When silicon made amorphous under a mask opening is heated, crystal grows back into it from below and from the side. This map comes from a growth-front model with rough, typical speeds for 550 °C. Each grey line is the front at one moment, 60 s after the last. The thick seam marks where the fronts met. Both can tell you about speed.

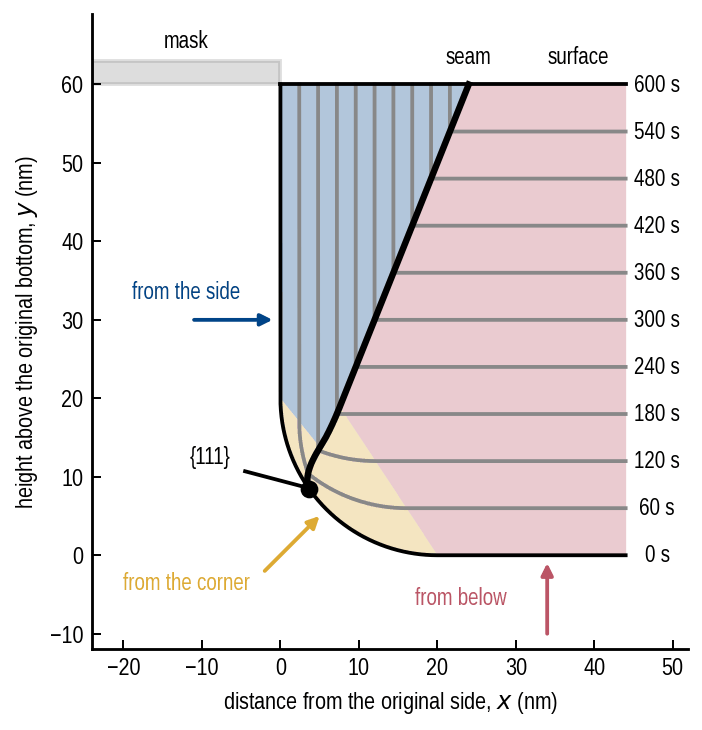

**Line spacing: best when you have a clock.** On the right, the front climbs 60 nm in 600 s, so it moves at 0.1 nm/s. For the side front, read how far the vertical lines have advanced along the top by 600 s, and divide in the same way.

**Seam slope: best when you have no clock.** A finished sample keeps no grey lines, but defects may mark the seam. On its straight part, rise over run equals upward speed over sideways speed, here about 2.5. Heating that speeds up both fronts equally leaves this slope unchanged.

**At the rounded corner, return to the lines.** Just above the black dot the seam is almost vertical. The slope rule would make the side front nearly motionless, yet the blue region shows it advancing steadily. Follow the seam from the dot to the 60 s line: it rises only about 2 nm, while the flat bottom rises 6 nm. The lag reflects the slow {111} growth built into the model.